\section*{Perfect spin absorption and the best write-line thickness}

A heavy-metal write line of thickness $t$ and spin diffusion length $\lambda$ needs the least current for a given torque at $t_0=x_0\lambda$, with $x_0=$ 1.506, if the magnet absorbs spins perfectly. This page replaces perfect absorption by a finite interface conductance. The optimum then moves to a thinner line, and the least current rises.

\subsection*{Premises and conventions}

The metal fills $0<z<t$ and the magnet touches it at $z=t$. The charge current density $J$ is uniform and in-plane, the resistivity $\rho$ does not depend on $t$, and the magnet carries no charge current. The magnetisation is perpendicular to the spin polarisation, and the interface does not rotate the spins.

Let $v=V_\uparrow-V_\downarrow$ be the difference of the two spin electrochemical potentials, each divided by the carrier charge. Each spin channel has conductivity $1/(2\rho)$. The spin current density along $z$, in charge units, and the diffusion equation are
\begin{equation}
j_s=\theta J-\frac{1}{2\rho}\frac{dv}{dz},\qquad \frac{d^2v}{dz^2}=\frac{v}{\lambda^2},
\end{equation}
where $\theta$ is the spin Hall angle and the signs are chosen so that $\theta J>0$. The torque per area has magnitude $\tau=\hbar j_s(t)/(2e)$, with $e>0$.

\subsection*{Where the assumption enters}

No spin leaves through the free surface, so $j_s(0)=0$. At the magnet,
\begin{equation}
j_s(t)=G\,v(t),
\end{equation}
which defines the absorption conductance per area $G$. Perfect absorption is the limit $G\to\infty$, in which $v(t)=0$. A finite $G$ leaves a spin accumulation at the interface, which drives a diffusive backflow.

With $x=t/\lambda$ and
\begin{equation}
\varepsilon=\frac{1}{2\rho\lambda G},
\end{equation}
the solution that meets both boundary conditions is
\begin{equation}
v=2\rho\lambda\theta J\left[\sinh\frac{z}{\lambda}-\frac{\sinh x+\varepsilon(\cosh x-1)}{\cosh x+\varepsilon\sinh x}\cosh\frac{z}{\lambda}\right].
\end{equation}
Evaluating $j_s$ at $z=t$ gives the torque efficiency
\begin{equation}
\xi=\frac{j_s(t)}{J}=\theta\,\frac{1-\operatorname{sech}x}{1+\varepsilon\tanh x}.
\end{equation}
For $\varepsilon=0$ this is $\theta(1-\operatorname{sech}x)$.

\subsection*{The ideal optimum}

A line of width $w$ carries $I=Jwt$. At fixed $\tau$,
\begin{equation}
I=\frac{2e\tau w\lambda}{\hbar\theta}\,F(x),\qquad F(x)=\frac{x(1+\varepsilon\tanh x)}{g(x)},\qquad g(x)=1-\operatorname{sech}x.
\end{equation}
For $\varepsilon=0$ the stationary point obeys $g=xg'$, that is,
\begin{equation}
1-\operatorname{sech}x_0=x_0\operatorname{sech}x_0\tanh x_0 .
\end{equation}
The function $g-xg'$ starts at zero and has slope $-xg''$, where $g''=\operatorname{sech}x\,(1-2\tanh^2x)$. It therefore falls until $\tanh^2x=1/2$ and then rises towards 1. It has one positive zero, where $F$ turns from falling to rising. Hence $x_0$ is the minimum, and $2\tanh^2x_0>1$.

\subsection*{The first correction}

To first order in $\varepsilon$, setting the derivative of $\ln F$ to zero gives
\begin{equation}
\frac1x-\frac{g'}{g}+\varepsilon\operatorname{sech}^2x=0 .
\end{equation}
Put $x=x_0+\delta$. Since $g'/g=1/x_0$ at $x_0$, the first two terms together have slope $-g''/g$ there. Thus $\delta=\varepsilon\operatorname{sech}^2x_0\;g/g''$, or
\begin{equation}
\delta=-c\,\varepsilon,\qquad c=\frac{x_0\operatorname{sech}^2x_0\tanh x_0}{2\tanh^2x_0-1},
\end{equation}
with $c=$ 0.380. The optimum moves to a thinner line because the backflow factor $1+\varepsilon\tanh x$ grows with thickness.

The shift $\delta$ does not change the least current at first order, since $F$ is stationary at $x_0$ for $\varepsilon=0$. What remains is the explicit factor:
\begin{equation}
\frac{I_{\min}(\varepsilon)}{I_{\min}(0)}=1+\varepsilon\tanh x_0+O(\varepsilon^2).
\end{equation}

\subsection*{Size in an AuPt model line}

Take a model AuPt alloy line with the given $\lambda=$ 1.7 nm, an assumed resistivity of 800 n$\Omega\,$m and an assumed $G$ of 0.002 $\Omega^{-1}\,$nm$^{-2}$. Then $\varepsilon=$ 0.184. The last row of the table minimises $F$ numerically without expanding in $\varepsilon$.

\begin{tabular}{lcc}
 & Best thickness (nm) & Least current / ideal \\
\hline
Perfect absorption & 2.56 & 1 \\
First order in $\varepsilon$ & 2.44 & 1.17 \\
Full $F(x)$ & 2.45 & 1.17 \\
\end{tabular}

The first-order shift in thickness is −0.119 nm, or −4.6\% of $t_0$. The least current rises by 16.7\% at the same order.

Keeping the line at $t_0$ costs 0.091\% more current than the full optimum. This penalty begins at order $\varepsilon^2$, because the displacement from the minimum is itself of order $\varepsilon$. In this model, finite absorption therefore matters more for the current budget than for the choice of thickness.

Finite absorption raises the whole current curve but moves its shallow minimum only slightly towards thinner lines. The curves show the current at fixed torque and line width against $t$, divided by the least current for perfect absorption, with $\lambda=$ 1.7 nm, $\rho=$ 800 n$\Omega\,$m and, for the finite conductance, $G=$ 0.002 $\Omega^{-1}\,$nm$^{-2}$. The vertical lines mark the two best thicknesses.

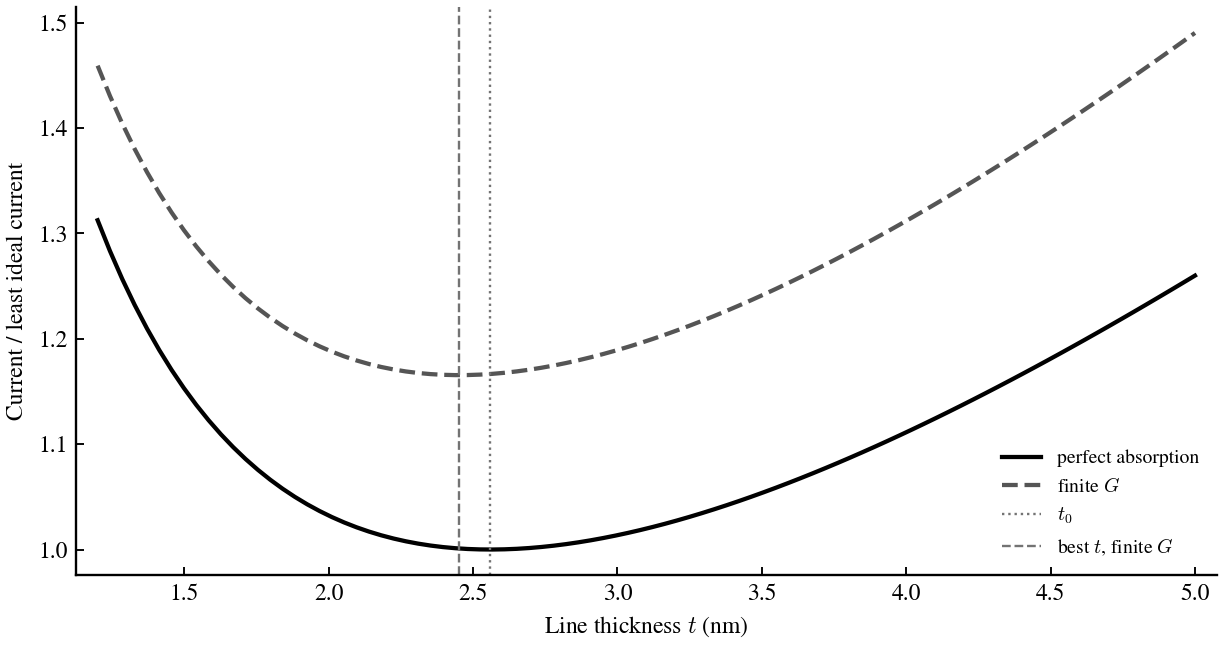

